\section*{Premises and conventions}

I derive the determinant expansion, the norm and the occupation numbers of the antisymmetrised geminal power (AGP) from the eigenvalues of its pair function, the geminal. The general results rest on three premises.

\begin{enumerate}
\item There are $2M$ electrons, all paired. The $M$ spin-up electrons are at $R=(\mathbf r_1,\dots,\mathbf r_M)$ and the $M$ spin-down electrons at $R'=(\mathbf r'_1,\dots,\mathbf r'_M)$.
\item The geminal is a spin singlet. Its spatial part $\phi(\mathbf r,\mathbf r')$ is real and symmetric, and is expanded in a finite set of $L$ real orthonormal functions $\chi_\alpha$.
\item The trial function carries no Jastrow factor and is the $M\times M$ determinant
\begin{equation}
\Psi(R,R')=\det\big[\phi(\mathbf r_i,\mathbf r'_j)\big]_{i,j=1}^{M}.
\label{eq:agp}
\end{equation}
\end{enumerate}

Equation~\eqref{eq:agp} is the component of the wave function in which the first $M$ spins are up and the last $M$ are down. The other arrangements of these spins follow from antisymmetry. Each contributes equally to the norm and to the expectation value of a spin-free observable, so it is enough to integrate over $R$ and $R'$. My occupation numbers are summed over spin.

For a set $S$ of indices I write $\lambda_S=\prod_{k\in S}\lambda_k$, and likewise for other indexed numbers. The elementary symmetric polynomials of $x_1,\dots,x_L$ are
\begin{equation}
e_m=\sum_{|S|=m}x_S ,\qquad
\prod_{k=1}^{L}(1+x_k z)=\sum_{m=0}^{L}e_m z^m ,
\label{eq:esym}
\end{equation}
with $e_0=1$, and $e_m=0$ if $m$ is negative or exceeds the number of variables. A superscript, as in $e_m^{(k)}$ or $e_m^{(kl)}$, lists the variables that are left out.

\section*{Diagonal form of the geminal}

By the second premise,
\begin{equation}
\phi(\mathbf r,\mathbf r')=\sum_{\alpha,\beta=1}^{L}g_{\alpha\beta}\,\chi_\alpha(\mathbf r)\chi_\beta(\mathbf r')
\end{equation}
with a real symmetric matrix $g$. The spectral theorem gives $g_{\alpha\beta}=\sum_k U_{\alpha k}\lambda_k U_{\beta k}$, with $U$ orthogonal and the $\lambda_k$ real. I define $\psi_k=\sum_\alpha U_{\alpha k}\chi_\alpha$. These orbitals are real and orthonormal because $U$ is orthogonal, and substitution gives
\begin{equation}
\phi(\mathbf r,\mathbf r')=\sum_{k=1}^{L}\lambda_k\,\psi_k(\mathbf r)\psi_k(\mathbf r').
\label{eq:diag}
\end{equation}
The number $Q$ of nonzero $\lambda_k$ is the rank of the geminal, and I number these eigenvalues first. They may have either sign. Replacing $\psi_k$ by $-\psi_k$ leaves its term in Eq.~\eqref{eq:diag} unchanged, so with real orbitals the sign of $\lambda_k$ cannot be absorbed in the orbital. From here on $x_k=\lambda_k^2$.

\section*{Expansion in doubly occupied determinants}

By Eq.~\eqref{eq:diag}, row $i$ of the matrix in Eq.~\eqref{eq:agp} is a linear combination of the row vectors $(\psi_q(\mathbf r'_1),\dots,\psi_q(\mathbf r'_M))$, with coefficients $\lambda_q\psi_q(\mathbf r_i)$. A determinant is linear in each row. Using a separate summation index $q_i$ for each row, I get
\begin{equation}
\Psi=\sum_{q_1,\dots,q_M}\Big[\prod_{i=1}^{M}\lambda_{q_i}\psi_{q_i}(\mathbf r_i)\Big]\det\big[\psi_{q_i}(\mathbf r'_j)\big].
\label{eq:rows}
\end{equation}
If two of the $q_i$ coincide, the remaining determinant has two equal rows and vanishes. Every surviving term therefore belongs to a set $S=\{k_1<\dots<k_M\}$ and a permutation $\tau$, with $q_i=k_{\tau(i)}$. I define
\begin{equation}
D_S(R)=\det\big[\psi_{k_i}(\mathbf r_j)\big].
\end{equation}
Putting the rows in increasing order turns the determinant in Eq.~\eqref{eq:rows} into $\operatorname{sgn}(\tau)\,D_S(R')$. The product of eigenvalues is $\lambda_S$ whatever the permutation. Hence
\begin{equation}
\Psi=\sum_{|S|=M}\lambda_S\,D_S(R')\sum_{\tau}\operatorname{sgn}(\tau)\prod_{i=1}^{M}\psi_{k_{\tau(i)}}(\mathbf r_i).
\end{equation}
The inner sum is the Leibniz formula for $D_S(R)$, and I arrive at
\begin{equation}
\Psi(R,R')=\sum_{|S|=M}\Big(\prod_{k\in S}\lambda_k\Big)D_S(R)\,D_S(R').
\label{eq:expansion}
\end{equation}
The same set appears for both spins, so in each term every orbital is either empty or doubly occupied. One evaluation of the $M\times M$ determinant in Eq.~\eqref{eq:agp} thus sums $\binom{Q}{M}$ Slater determinants. For $Q<M$ each product $\lambda_S$ contains a zero and $\Psi$ vanishes identically. I take $Q\ge M$ in what follows.

For matrix elements I use the same state in second quantisation. Let $a^\dagger_{k\sigma}$ create an electron of spin $\sigma$ in $\psi_k$, and define
\begin{equation}
b_k^\dagger=a^\dagger_{k\uparrow}a^\dagger_{k\downarrow},\qquad
|S\rangle=\prod_{k\in S}b_k^\dagger\,|0\rangle .
\label{eq:pairs}
\end{equation}
Each pair operator contains two fermion operators, so pair operators of different orbitals commute and the order in $|S\rangle$ is immaterial. The Pauli principle gives $(b_k^\dagger)^2=0$. Moving all spin-up creators to the left in $|S\rangle$ takes $M(M-1)/2$ transpositions, the same number for every $S$. The spin-ordered component of $|S\rangle$ is therefore $D_S(R)D_S(R')$ times a constant independent of $S$. Up to that constant, Eq.~\eqref{eq:expansion} is the state
\begin{equation}
|\Psi\rangle=\sum_{|S|=M}\lambda_S|S\rangle
=\frac{1}{M!}\Big(\sum_k\lambda_k b_k^\dagger\Big)^{M}|0\rangle .
\label{eq:ket}
\end{equation}
The second equality holds because, on expanding the power, terms with a repeated index vanish and each set of distinct indices occurs $M!$ times. Each $b_k^\dagger$ creates a singlet pair, so $|\Psi\rangle$ is a singlet. Equation~\eqref{eq:pairs} fixes the sign convention for all amplitudes below.

\section*{The norm}

I expand both determinants in $\int D_S D_{S'}\,dR$ by the Leibniz formula. By orthonormality a term survives if the two orbitals of each electron are the same. This requires $S=S'$ and equal permutations, and each of the $M!$ such terms contributes one. Thus $\int D_S D_{S'}\,dR=M!\,\delta_{SS'}$ for each spin, while the kets satisfy $\langle S|S'\rangle=\delta_{SS'}$. The cross terms drop out of the square of the expansion, leaving
\begin{equation}
\langle\Psi|\Psi\rangle=\sum_{|S|=M}x_S=e_M,\qquad
\int\Psi^2\,dR\,dR'=(M!)^2\,e_M .
\label{eq:norm}
\end{equation}
For $Q\ge M$ at least one term is positive, so the state can be normalised. The probability of the determinant $S$ is then $x_S/e_M$.

Next I separate the sets that contain a given $k$ from those that do not. A set of the first kind is $k$ together with $m-1$ other indices, so
\begin{equation}
e_m=e_m^{(k)}+x_k\,e_{m-1}^{(k)} .
\label{eq:split}
\end{equation}
Applied while adding one variable at a time, this recursion builds $e_0,\dots,e_M$ in at most $QM$ multiplications and as many additions, without listing the determinants.

\section*{Natural orbitals and occupation numbers}

The spin-summed one-body density matrix in the basis $\psi_k$ is
\begin{equation}
\gamma_{kl}=\frac{1}{e_M}\sum_\sigma\langle\Psi|a^\dagger_{k\sigma}a_{l\sigma}|\Psi\rangle .
\end{equation}
For $k\ne l$, the operator $a^\dagger_{k\sigma}a_{l\sigma}$ either annihilates $|S\rangle$ or moves one electron from a full orbital $l$ to an empty orbital $k$. The resulting determinant has two singly occupied orbitals and is orthogonal to every $|S'\rangle$ in Eq.~\eqref{eq:ket}. All off-diagonal elements therefore vanish. Natural orbitals are by definition the eigenfunctions of the density matrix, so I have shown that the orbitals which diagonalise the geminal are natural orbitals of the AGP.

For $k=l$, the operator summed over spin counts the electrons in $\psi_k$. It gives two if $k\in S$ and zero otherwise. The sets containing $k$ have the total weight $x_k e_{M-1}^{(k)}$, as in Eq.~\eqref{eq:split}. The occupation number $n_k=\gamma_{kk}$ is consequently
\begin{equation}
n_k=\frac{2}{e_M}\sum_{S\ni k}x_S
=\frac{2\lambda_k^2\,e_{M-1}^{(k)}(\lambda^2)}{e_M(\lambda^2)} .
\label{eq:occ}
\end{equation}
In real space the result reads
\begin{equation}
\gamma(\mathbf r,\tilde{\mathbf r})=\sum_k n_k\,\psi_k(\mathbf r)\psi_k(\tilde{\mathbf r}).
\end{equation}
Equation~\eqref{eq:split} also gives $\partial e_M/\partial x_k=e_{M-1}^{(k)}$, so that the occupations are logarithmic derivatives of the norm:
\begin{equation}
n_k=2x_k\frac{\partial\ln e_M}{\partial x_k}.
\label{eq:logder}
\end{equation}
I draw four consequences.

\emph{Sum rule and scale.} The polynomial $e_M$ is homogeneous of degree $M$. Euler's theorem applied to Eq.~\eqref{eq:logder} gives $\sum_k n_k=2M$. Multiplying every $\lambda_k$ by the same nonzero number multiplies $\Psi$ by a constant and leaves the $n_k$ unchanged. For given orbitals the state is thus fixed by $Q-1$ ratios of eigenvalues.

\emph{Saturation.} For $k\le Q$ the polynomial $e_{M-1}^{(k)}$ is positive, because at least $M-1$ nonzero variables remain. I insert Eq.~\eqref{eq:split} in the denominator of Eq.~\eqref{eq:occ} and divide by this polynomial:
\begin{equation}
n_k=\frac{2x_k}{x_k+y_k},\qquad y_k=\frac{e_M^{(k)}}{e_{M-1}^{(k)}}\ge0 .
\label{eq:sat}
\end{equation}
Here $y_k$ does not depend on $x_k$. The occupations therefore obey $0\le n_k\le2$, and $n_k$ tends to two when $|\lambda_k|$ grows with the other eigenvalues fixed. For $M=1$ the denominator is $\sum_l x_l$ for every $k$, and the occupations are proportional to $\lambda_k^2$.

\emph{Ordering.} For $k\ne l$, Eq.~\eqref{eq:split} applied to the variables without $x_k$ gives $e_{M-1}^{(k)}=e_{M-1}^{(kl)}+x_l e_{M-2}^{(kl)}$. The terms in $x_kx_l$ cancel when I subtract two occupations, and
\begin{equation}
n_k-n_l=2\,(x_k-x_l)\,\frac{e_{M-1}^{(kl)}}{e_M}.
\label{eq:order}
\end{equation}
For $Q>M$ at least $M-1$ nonzero variables remain after two are removed, so the last factor is positive. The occupations are then ordered as the $|\lambda_k|$ are, and two of them coincide if and only if $|\lambda_k|=|\lambda_l|$.

\emph{Signs.} Equation~\eqref{eq:occ} is blind to the signs of the $\lambda_k$, which appear instead in the transfer of a pair. For $k\ne l$, the operator $b_k^\dagger b_l$ connects the set $W\cup\{l\}$ to $W\cup\{k\}$, where $W$ holds $M-1$ indices other than $k$ and $l$. The product of the two coefficients is $\lambda_k\lambda_l x_W$, and the sum over $W$ gives
\begin{equation}
\frac{\langle\Psi|b_k^\dagger b_l|\Psi\rangle}{\langle\Psi|\Psi\rangle}
=\lambda_k\lambda_l\,\frac{e_{M-1}^{(kl)}}{e_M}.
\label{eq:transfer}
\end{equation}
For $Q>M$, two AGPs with the same natural orbitals and occupations can therefore be different states.

\section*{Rank $M$ and the pair doubles}

If $Q=M$, the sum in Eq.~\eqref{eq:expansion} reduces to the single set $O=\{1,\dots,M\}$:
\begin{equation}
\Psi=\lambda_O\,D_O(R)\,D_O(R').
\end{equation}
This is one closed-shell Slater determinant, in which the eigenvalues merely set the normalisation. In agreement with this, $e_M^{(k)}=0$ for $k\in O$, so Eq.~\eqref{eq:sat} gives $n_k=2$ whatever the sizes of the nonzero $\lambda_k$.

Now let $Q>M$, with $O$ holding the $M$ eigenvalues of largest magnitude. I use $i,j$ for orbitals in $O$ and $a,a'$ for the extra ones. Every set $S$ arises in one way from $O$, by removing a subset $I$ and adding a set $A$ of extra orbitals with $|A|=|I|$. Its coefficient relative to that of $|O\rangle$ is $\lambda_A/\lambda_I$, since the eigenvalues of the untouched orbitals cancel. Moving one pair, which is a double excitation, thus has the amplitude
\begin{equation}
t_i^a=\frac{\lambda_a}{\lambda_i}.
\label{eq:amp}
\end{equation}
It is a factor for the emptied orbital times a factor for the filled one. The $M\times(Q-M)$ matrix of amplitudes has rank one, and $t_i^a t_j^{a'}=t_i^{a'}t_j^a$.

To collect the higher excitations I define
\begin{equation}
T=\sum_{i,a}t_i^a\,b_a^\dagger b_i
=\Big(\sum_a\lambda_a b_a^\dagger\Big)\Big(\sum_i\frac{b_i}{\lambda_i}\Big).
\end{equation}
The operators in this expression commute with one another and each squares to zero. In $T^m$, the first bracket therefore produces each set $A$ of size $m$ in $m!$ orders, and the second does the same for each $I$. So $T^m|O\rangle$ contains every determinant with $m$ moved pairs, with the coefficient $(m!)^2\lambda_A/\lambda_I$. Dividing out the multiplicity gives
\begin{equation}
\frac{|\Psi\rangle}{\lambda_O}=\sum_{m=0}^{\min(M,Q-M)}\frac{T^m}{(m!)^2}\,|O\rangle
=\Big(1+T+\frac{T^2}{4}+\dots\Big)|O\rangle .
\label{eq:series}
\end{equation}
I have not assumed small amplitudes so far. If the extra eigenvalues are small, with $\epsilon=\max|t_i^a|$ tending to zero at fixed $M$ and $Q$, the term with $m$ moved pairs is of order $\epsilon^m$. To first order the AGP is then the reference determinant plus the pair doubles of Eq.~\eqref{eq:amp}.

The squared norm of Eq.~\eqref{eq:series} is $1+\sum_{i,a}(t_i^a)^2+\mathcal O(\epsilon^4)$. Each pair double therefore has the probability $(t_i^a)^2+\mathcal O(\epsilon^4)$, and it moves two electrons from $i$ to $a$. Summing these probabilities, I find
\begin{equation}
n_a=2\sum_i(t_i^a)^2+\mathcal O(\epsilon^4),\qquad
n_i=2-2\sum_a(t_i^a)^2+\mathcal O(\epsilon^4).
\label{eq:small}
\end{equation}

\section*{Illustration: the $2s^2$--$2p^2$ near-degeneracy of beryllium}

I take four electrons, so $M=2$, and a fixed point nucleus of charge $Z=4$. The Hamiltonian is nonrelativistic, in Hartree atomic units. The geminal contains the core orbital $c=1s$, the valence orbital $s=2s$ and three real $2p$ orbitals $p_\mu$, $\mu=1,2,3$. I give the three $p_\mu$ a common eigenvalue $\lambda_p$. The sum $\sum_\mu p_\mu(\mathbf r)p_\mu(\mathbf r')$ is a radial factor times $\mathbf r\cdot\mathbf r'$, so the geminal is invariant under rotations and the AGP is a ${}^1S$ state.

With $t=\lambda_p/\lambda_s$ and $\eta=\lambda_s/\lambda_c$, the ten determinants of Eq.~\eqref{eq:ket} are
\begin{equation}
\frac{|\Psi\rangle}{\lambda_c\lambda_s}=|c\,s\rangle+t\sum_\mu|c\,p_\mu\rangle
+\eta t\sum_\mu|s\,p_\mu\rangle+\eta t^2\sum_{\mu<\nu}|p_\mu p_\nu\rangle ,
\label{eq:be}
\end{equation}
where each label stands for a doubly occupied orbital. The squared norm of this state is
\begin{equation}
\mathcal N=\frac{e_2}{x_cx_s}=1+3t^2+3\eta^2t^2+3\eta^2t^4 ,
\end{equation}
and Eq.~\eqref{eq:occ} gives, with $n_p$ the occupation of each $p_\mu$,
\begin{equation}
n_c=\frac{2(1+3t^2)}{\mathcal N},\quad
n_s=\frac{2(1+3\eta^2t^2)}{\mathcal N},\quad
n_p=\frac{2t^2(1+\eta^2+2\eta^2t^2)}{\mathcal N}.
\label{eq:beocc}
\end{equation}
In the limit $\eta\to0$ at fixed $t$ the core is full, and Eq.~\eqref{eq:be} becomes a mixture of the configurations $1s^22s^2$ and $1s^22p^2$. I determine $t$ by minimising the energy in this limit.

As a model I assume hydrogenic orbitals with one common scale factor $\zeta$, so the numbers below belong to this model. At $\zeta=1$ each orbital is $u(r)/r$ times a real spherical harmonic, with
\begin{equation}
u_c=2re^{-r},\qquad
u_s=\frac{r}{\sqrt2}\Big(1-\frac r2\Big)e^{-r/2},\qquad
u_p=\frac{r^2}{\sqrt{24}}\,e^{-r/2},
\end{equation}
and the scaled orbitals are $\zeta^{3/2}\psi(\zeta\mathbf r)$. The kinetic plus nuclear energy is $\zeta^2/2-Z\zeta$ for $1s$, and a quarter of that for both $2s$ and $2p$. The two configurations thus share the one-electron energy $\tfrac54\zeta^2-\tfrac52Z\zeta$, and their splitting comes from the electron repulsion, which scales as $\zeta$.

Let $J_{kl}$ be the Coulomb interaction of $\psi_k^2$ with $\psi_l^2$, and $K_{kl}$ that of $\psi_k\psi_l$ with itself, both at $\zeta=1$. By the Slater--Condon rules, the repulsion in $|k\,l\rangle$ is $J_{kk}+J_{ll}+4J_{kl}-2K_{kl}$. Determinants that differ by one pair are coupled by the term $K_{kl}\,b_k^\dagger b_l$ of the Hamiltonian. The multipole expansion of $1/|\mathbf r-\mathbf r'|$ reduces these quantities to the radial integrals
\begin{equation}
\begin{aligned}
F^\ell_{kl}&=\int_0^\infty\!\!\int_0^\infty u_k^2(r)\,u_l^2(r')\,\frac{r_<^\ell}{r_>^{\ell+1}}\,dr\,dr',\\
G^\ell_{kl}&=\int_0^\infty\!\!\int_0^\infty u_k(r)u_l(r)\,u_k(r')u_l(r')\,\frac{r_<^\ell}{r_>^{\ell+1}}\,dr\,dr',
\end{aligned}
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger radius.

If one of the two orbitals is spherical, $J_{kl}=F^0_{kl}$, and if both are, $K_{kl}=G^0_{kl}$. For the rest I use the addition theorem: an angular density with component $f_\ell$ of rank $\ell$ interacts with itself with the factor $4\pi(2\ell+1)^{-1}\int f_\ell^2\,d\Omega$. This factor is $1/3$ for the dipole part of a spherical orbital times $p_\mu$. It is $4/25$ for the quadrupole part of $p_\mu^2$ and $3/25$ for that of $p_\mu p_\nu$ with $\mu\ne\nu$. Hence
\begin{equation}
K_{cp}=\tfrac13G^1_{cp},\quad K_{sp}=\tfrac13G^1_{sp},\quad
J_{p_\mu p_\mu}=F^0_{pp}+\tfrac4{25}F^2_{pp},\quad
K_{p_\mu p_\nu}=\tfrac3{25}F^2_{pp}.
\end{equation}
In the normalised combination $3^{-1/2}\sum_\mu|c\,p_\mu\rangle$ each determinant couples to two others, which adds $2K_{p_\mu p_\nu}$ to its repulsion. The repulsions of the two configurations are therefore
\begin{equation}
\begin{aligned}
w_s&=F^0_{cc}+F^0_{ss}+4F^0_{cs}-2G^0_{cs},\\
w_p&=F^0_{cc}+F^0_{pp}+\tfrac25F^2_{pp}+4F^0_{cp}-\tfrac23G^1_{cp}.
\end{aligned}
\end{equation}
With $\Delta=w_p-w_s$ and $\kappa=K_{sp}$, the energy expectation value is
\begin{equation}
E=\tfrac54\zeta^2-\tfrac52Z\zeta+\zeta\,w(t),\qquad
w(t)=w_s+\frac{6\kappa t+3\Delta t^2}{1+3t^2}.
\label{eq:energy}
\end{equation}
The derivative of $w$ is $6(\kappa+\Delta t-3\kappa t^2)/(1+3t^2)^2$, which vanishes at two values of $t$ of opposite sign. At either one $\Delta t=3\kappa t^2-\kappa$, and substitution gives $w=w_s+3\kappa t$. Since $\kappa>0$, the minimum is the negative root,
\begin{equation}
t_*=-\frac{2\kappa}{\Delta+\sqrt{\Delta^2+12\kappa^2}},
\end{equation}
which is independent of $\zeta$ and $Z$. Minimising Eq.~\eqref{eq:energy} over $\zeta$ then gives $\zeta=Z-\tfrac25w$ and $E=-\tfrac54\zeta^2$.

Evaluating the radial integrals, I obtain, in hartree,
\begin{equation}
\begin{aligned}
F^0_{cc}&=0.62500, & F^0_{cs}&=0.20988, & F^0_{cp}&=0.24280,\\
F^0_{ss}&=0.15039, & F^0_{pp}&=0.18164, & F^2_{pp}&=0.08789,\\
G^0_{cs}&=0.02195, & G^1_{cp}&=0.05121, & G^1_{sp}&=0.08789.
\end{aligned}
\end{equation}
They give $w_s=1.5710$, $\Delta=0.2078$ and $\kappa=0.0293$ hartree, and so
\begin{equation}
\frac{\lambda_p}{\lambda_s}=t_*=-0.1334.
\end{equation}
The rank-two geminal, $t=0$, has $\zeta=3.3716$ and $E=-14.2096$ hartree. At $t_*$ I find $\zeta=3.3763$ and $E=-14.2492$ hartree, lower by 0.0396 hartree. The configuration $1s^22p^2$ then has the probability $3t_*^2/(1+3t_*^2)=0.0507$. Reversing the sign of $\lambda_p$ keeps every occupation but reverses the $2s$--$2p$ pair transfer of Eq.~\eqref{eq:transfer}. The energy, again minimised over $\zeta$, becomes -14.0992 hartree, above that of the single determinant.

The table gives the occupations from Eq.~\eqref{eq:beocc}. In its last column I keep $t_*$ and take a finite core eigenvalue, with the assumed ratio $\eta=0.1$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $t=0$ & $t_*$, $\eta\to0$ & $t_*$, $\eta=0.1$\\
\hline
$n_c$ & 2 & 2 & 1.99897\\
$n_s$ & 2 & 1.89860 & 1.89864\\
$n_p$ (each of three) & 0 & 0.03380 & 0.03413\\
$n_c+n_s+3n_p$ & 4 & 4 & 4\\
\hline
\end{tabular}
\end{center}

For $\eta\to0$, the leading term of Eq.~\eqref{eq:small} gives $n_p\approx2t_*^2=0.03560$, which exceeds the tabulated value by the normalisation factor $1+3t_*^2=1.0534$. In the last column $\lambda_c^2/\lambda_s^2=100$, whereas $n_c/n_s=1.053$, which is the saturation of Eq.~\eqref{eq:sat}. The factorisation~\eqref{eq:amp} fixes the remaining coefficients in that column: each core double $1s^2\to2p_\mu^2$ has the amplitude $\eta t_*=-0.0133$, and each quadruple excitation has $\eta t_*^2=0.00178$.

The exact valence occupations of Eq.~\eqref{eq:beocc} are compared in the figure with the leading terms of Eq.~\eqref{eq:small}, $n_s\approx2-6t^2$ and $n_p\approx2t^2$, as functions of $t$ in the limit $\eta\to0$. The leading terms overestimate both $n_p$ and the depletion $2-n_s$ by the factor $1+3t^2$, an error of 5.3\% at $t_*$ that grows quickly at larger $|t|$. All the curves are even in $t$, so the occupations cannot distinguish the energy minimum $t_*$ from the state of higher energy at $-t_*$.

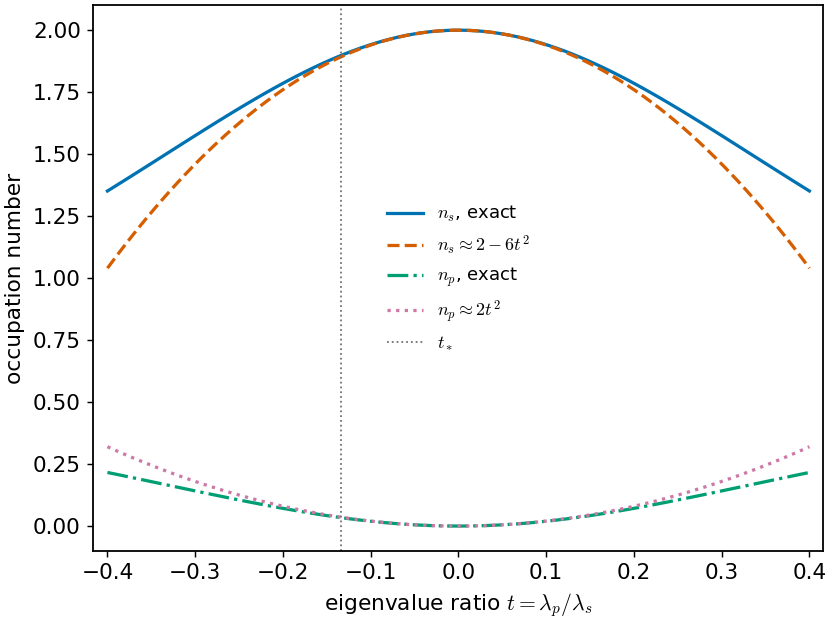

